Dear colleague,

Suppose that you change one condition in the deposition of Al$_2$O$_3$ on exfoliated graphite with sparse steps. Does the film close earlier or later, and by how many cycles? For each of several changes I first settle the sign by reasoning and then calculate the size. The predictions belong to the following model and hold under its premises.

\paragraph{Premises.}
The basal plane is flat, unbounded and inert: deposit starts at step edges and at point defects, and nowhere else. The edges are infinite straight lines placed at random (a Poisson process), with length $s$ per unit area. The defects form an independent Poisson process with number $N$ per unit area. All sites start to grow at cycle zero. The deposit advances by $g$ per cycle, to both sides of each edge and in all directions from each defect, and its fronts cross steps freely. Growth normal to the plane has the same rate. After $n$ cycles, with $n$ treated as continuous, the reach $r=gn$ is therefore both the lateral spread from a site and the height of the deposit above it.

\paragraph{The coverage law.}
A point of the plane is open if no site lies within the distance $r$ of it. Take this point as the origin and write an edge as $x\cos\varphi+y\sin\varphi=p$, with $0\le\varphi<\pi$ and $p$ real. Let the mean number of edges in $dp\,d\varphi$ be $s\,w(\varphi)\,dp\,d\varphi$, where the orientation distribution $w$ integrates to one. The mean edge length inside a disc of radius $r$ is then
\begin{equation}
s\int_{-r}^{r}2\sqrt{r^2-p^2}\,dp=s\,\pi r^2 ,
\end{equation}
which confirms that $s$ is the length per area. The edges that come within $r$ of the origin have $|p|<r$, so their mean number is $2sr$. The mean number of defects within $r$ is $\pi Nr^2$. The sum of the two independent counts is a Poisson variable with mean $X=2sr+\pi Nr^2$, and it is zero with probability $e^{-X}$. The mean coverage is thus
\begin{equation}\label{eq:cover}
\theta=1-e^{-X}=1-\exp\left(-2sgn-\pi Ng^2n^2\right).
\end{equation}

Since $\theta<1$ at every finite $n$, closure needs a criterion. I call the film closed when the open fraction $1-\theta$ has fallen to a chosen value $\varepsilon$, and I write $\Lambda=\ln(1/\varepsilon)$. The positive root of $X=\Lambda$ gives the reach and the cycle number at closure:
\begin{equation}\label{eq:close}
r_c=\frac{\Lambda}{s+\sqrt{s^2+\pi N\Lambda}},\qquad n_c=\frac{r_c}{g}.
\end{equation}
At closure the edges supply the share
\begin{equation}\label{eq:share}
f=\frac{2sr_c}{\Lambda}=\frac{2s}{s+\sqrt{s^2+\pi N\Lambda}}
\end{equation}
of the exponent, and the defects supply $1-f$. This share rises with $s$ and falls with $N$ and with $\Lambda$.

\paragraph{Response to small changes.}
Differentiating $2sr_c+\pi Nr_c^2=\Lambda$ and dividing by $\Lambda$ gives
\begin{equation}
f\,d\ln s+(1-f)\,d\ln N+(2-f)\,d\ln r_c=d\ln\Lambda .
\end{equation}
Define the sensitivity to a parameter $q$ as $S_q=\partial\ln n_c/\partial\ln q$, with the other parameters fixed. Because $\ln n_c=\ln r_c-\ln g$,
\begin{equation}\label{eq:sens}
S_g=-1,\qquad S_s=-\frac{f}{2-f},\qquad S_N=-\frac{1-f}{2-f},\qquad S_\Lambda=\frac{1}{2-f}.
\end{equation}
These obey $S_s+2S_N=-1$: a surface that responds more strongly to its steps responds more weakly to its defects. Holding $S_q$ constant over a finite change $q\to\lambda q$ gives the estimate $\lambda^{S_q}$ for the factor by which $n_c$ changes.

For the reference surface I assume $g=0.1$ nm, $s=5$ $\mu$m$^{-1}$ and $N=100$ $\mu$m$^{-2}$. These are model parameters, and the numbers below are the model's. With the criterion $\varepsilon=0.01$ we have $\Lambda=4.61$, $r_c=106$ nm and $n_c=1062$. The edge share is $f=0.231$, so that $S_s=-0.130$, $S_N=-0.435$ and $S_\Lambda=0.565$. Each change below starts from this surface.

\paragraph{1. The advance per cycle falls.}
The pattern of sites fixes the distance that the fronts must travel, and $g$ fixes how many cycles the journey takes. A smaller $g$ must therefore delay closure in inverse proportion and leave the height $r_c$ at closure unchanged. Multiplying $g$ by $\lambda=0.9$ raises $n_c$ by 11.1\%, to 1180.

If you instead stop at the reference cycle number, the edge term of $X$ is multiplied by $\lambda$ and the defect term by $\lambda^2$. The open fraction becomes
\begin{equation}
1-\theta=\varepsilon^{\lambda f+\lambda^2(1-f)} ,
\end{equation}
which is 0.0218, or 2.18 times the intended value. The open fraction thus responds more strongly to this change than the closure cycle does.

\paragraph{2. The step density changes.}
Doubling $s$ raises $X$ at every reach, so closure comes earlier. It cannot come twice as early: at half the reference reach the doubled edge term is back at its old value, while the defect term has dropped to a quarter, and $X$ falls short of $\Lambda$. The estimate $2^{S_s}$ predicts a saving of 8.6\%. Equation~(\ref{eq:close}) gives $n_c=934$, a saving of 12.1\%. The estimate is too small because $f$, and with it $|S_s|$, grows as steps are added.

Passivating half of the edges, chosen at random, replaces $s$ by $s/2$ and delays closure to 1134 cycles. The same number results if every edge launches a front to one randomly chosen side, with fronts still crossing other steps freely, because half of the edges within reach then grow towards the origin. If all edges are passivated, the defects must supply the whole of $\Lambda$ in place of $(1-f)\Lambda$. Their term is quadratic in the reach, so $n_c$ grows by the factor $(1-f)^{-1/2}$. The resulting delay of 14.0\% is the largest that edge passivation can cause on this surface.

\paragraph{3. A pretreatment adds point defects.}
Let the treatment multiply $N$ by $\lambda>1$, with the new defects placed at random. Closure again comes earlier. At the reach $r_c/\sqrt{\lambda}$ the defect term has its old value and the edge term is smaller than before, so the new closure cycle $n_c'$ satisfies
\begin{equation}
\frac{n_c}{\sqrt{\lambda}}<n_c'<n_c .
\end{equation}
For doubled $N$ the estimate $2^{S_N}$ predicts a saving of 26.0\%. Equation~(\ref{eq:close}) gives $n_c'=780$, a saving of 26.5\%, which is more than twice the saving from doubled steps. A tenfold $N$ gives 367 cycles, against the lower bound of 336.

To compare the two kinds of site one for one, assume that an edge carries one nucleating site per lattice constant $a$, and take the compiled value for graphite, $a=2.461$~\AA\ (listed by Wikipedia). The reference surface then has $s/(aN)=203$ edge sites for every point defect. Adding a small number $\delta$ of sites per area raises $X$ by $2r_ca\delta$ if they form new edges, and by $\pi r_c^2\delta$ if they are scattered. The ratio of the cycles saved is
\begin{equation}
\frac{\partial n_c/\partial N}{a\,\partial n_c/\partial s}=\frac{\pi r_c}{2a}=678.
\end{equation}
A scattered site contributes a whole disc to $X$, whereas a site on an edge contributes a strip of width $a$, the rest of its disc being covered by its neighbours.

You can also ask which density closes the film at a prescribed height $r_t$. Solving $X=\Lambda$ for $N$, with $2sr_t<\Lambda$, gives
\begin{equation}
N_t=\frac{\Lambda-2sr_t}{\pi r_t^2}.
\end{equation}
For $r_t=10$ nm this is 143 times the reference density. A honeycomb layer has two atoms per cell of area $\sqrt{3}\,a^2/2$, so the requirement is one defect per 2659 surface carbon atoms.

\paragraph{4. The criterion becomes stricter.}
Replacing $\varepsilon$ by $\varepsilon^2=0.0001$ doubles $\Lambda$. A purely linear exponent would need twice the reach, and a purely quadratic one $\sqrt{2}$ times the reach. Our exponent is a sum of both kinds, so the factor lies between these values. The estimate is $2^{S_\Lambda}=1.48$, and Eq.~(\ref{eq:close}) gives a factor of 1.47, or $n_c=1560$.

\paragraph{5. The steps are rearranged at fixed length.}
First make the steps parallel but leave their positions random. The distribution $w(\varphi)$ integrated out of the count $2sr$, so alignment changes neither the mean coverage nor $n_c$.

Now also space the parallel steps evenly, at the distance $1/s$. Their stripes of deposit no longer overlap before they all meet, so the same stripe area covers more of the plane and closure must come earlier. The stripes leave the fraction $1-2sr$ open, and the defects act independently of them. Hence
\begin{equation}\label{eq:even}
1-\theta=(1-2sgn)\exp\left(-\pi Ng^2n^2\right),\qquad n\le\frac{1}{2sg}.
\end{equation}
The inequality $1-u<e^{-u}$ for $u>0$ confirms the sign. The stripes meet after $1/(2sg)=1000$ cycles, which bounds $n_c$ whatever the value of $N$. Setting Eq.~(\ref{eq:even}) equal to $\varepsilon$ and solving numerically gives $n_c=884$, a saving of 16.8\%. On this surface, even spacing of the existing steps saves more cycles than doubling their length at random.

\paragraph{6. The point defects start late.}
Let the edges start at once, while each defect waits for an independent, exponentially distributed number of cycles $m$ with mean $\tau$. Every disc is smaller than before, so closure is delayed. The delay is nevertheless shorter than $\tau$. The area of a disc is proportional to $\max(n-m,0)^2$, which is convex in $m$, so by Jensen's inequality its mean is at least the area for the fixed wait $\tau$. At cycle $n_c+\tau$ the defect term has therefore regained at least its reference value at closure, and the edge term has passed its own.

A defect overrun before it starts may stay in the count, because its disc would lie inside the deposit that overran it, both fronts having the same speed. The number of defects whose discs reach the origin remains a Poisson variable, and averaging over $m$ gives
\begin{equation}\label{eq:late}
\begin{split}
X&=2sgn+\pi Ng^2\int_0^n\frac{e^{-m/\tau}}{\tau}\,(n-m)^2\,dm\\
&=2sgn+\pi Ng^2\left[n^2-2n\tau+2\tau^2\left(1-e^{-n/\tau}\right)\right].
\end{split}
\end{equation}
To first order in $\tau$, the wait lowers $X$ at the reference closure cycle by $2(1-f)\Lambda\tau/n_c$, and each further cycle restores $(2-f)\Lambda/n_c$. The first-order delay is thus
\begin{equation}
\Delta n_c=\frac{2(1-f)}{2-f}\,\tau .
\end{equation}
For an assumed $\tau=100$ cycles this is 87 cycles. Solving $X=\Lambda$ numerically with Eq.~(\ref{eq:late}) gives a delay of 83 cycles.

The table collects the predictions, with $n_c$ rounded to whole cycles.

\begin{center}
\begin{tabular}{lrr}
\hline
Change & $n_c$ & Shift (\%)\\
\hline
None (reference) & 1062 & $0$\\
$g$ multiplied by 0.9 & 1180 & $+11.1$\\
$s$ doubled & 934 & $-12.1$\\
$s$ halved & 1134 & $+6.8$\\
All edges passivated & 1211 & $+14.0$\\
$N$ doubled & 780 & $-26.5$\\
$N$ tenfold & 367 & $-65.4$\\
$\varepsilon$ replaced by $\varepsilon^2$ & 1560 & $+46.9$\\
Steps parallel, randomly spaced & 1062 & $0$\\
Steps parallel, evenly spaced & 884 & $-16.8$\\
Defects wait 100 cycles on average & 1145 & $+7.8$\\
\hline
\end{tabular}
\end{center}

\paragraph{Reading the response from your coverage data.}
Return to random sites that start at once. Doubling $s$ adds $2sgn$ to the exponent, and doubling $N$ adds $\pi Ng^2n^2$. The two additions are equal at
\begin{equation}
n_\times=\frac{2s}{\pi Ng},
\end{equation}
which is 318 cycles on the reference surface. Before that cycle the steps are the stronger lever, and after it the defects are. At $n=100$, for example, the reference coverage of 12.3\% rises to 20.7\% with doubled $s$, and to 15.0\% with doubled $N$. An image taken at this stage ranks the two changes in the order opposite to their effect on closure.

The ranking reverses at $n_\times$, as the plot of the exponent $X=-\ln(1-\theta)$ against $n$ shows for the reference surface ($s=5$ $\mu$m$^{-1}$, $N=100$ $\mu$m$^{-2}$) and for the two doublings, all with $g=0.1$ nm. The curve for doubled $s$ lies highest at first, but the curve for doubled $N$ overtakes it at 318 cycles. The latter reaches the closure level $\Lambda=4.61$ after 780 cycles, against 934 for doubled $s$ and 1062 for the reference.

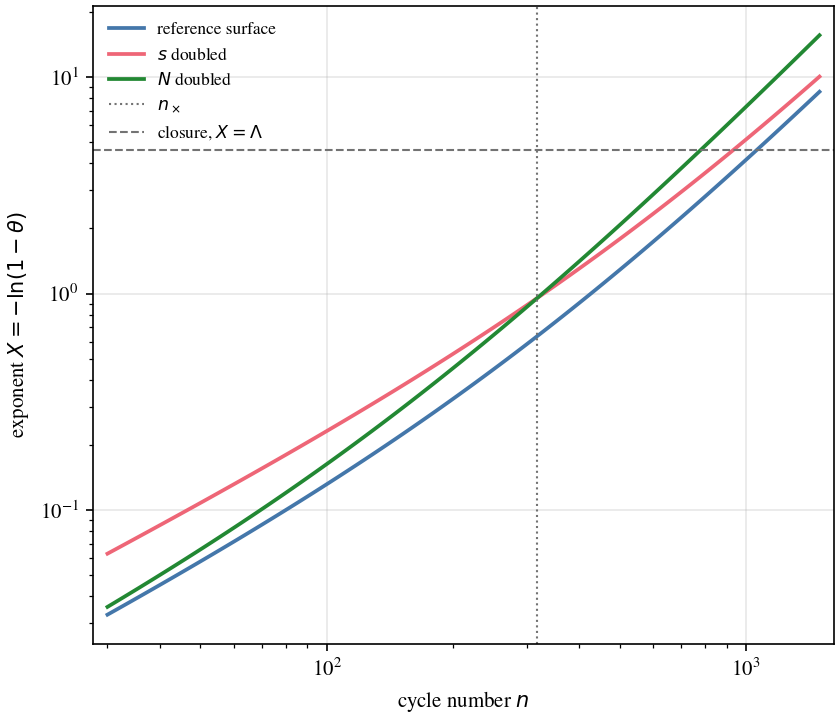

To separate them, write Eq.~(\ref{eq:cover}) as a straight line in $n$:
\begin{equation}
-\frac{\ln(1-\theta)}{n}=2sg+\pi Ng^2\,n .
\end{equation}
A change of $s$ moves the intercept and leaves the slope fixed, while a change of $N$ moves the slope and leaves the intercept fixed. Doubling $g$ doubles the intercept and quadruples the slope, and so does doubling $s$ together with quadrupling $N$. Your coverage curve therefore determines the products $sg$ and $Ng^2$ but cannot distinguish these last two changes. The height $gn$ of the deposit above a site does distinguish them: at a given cycle it doubles in the first case and stays the same in the second.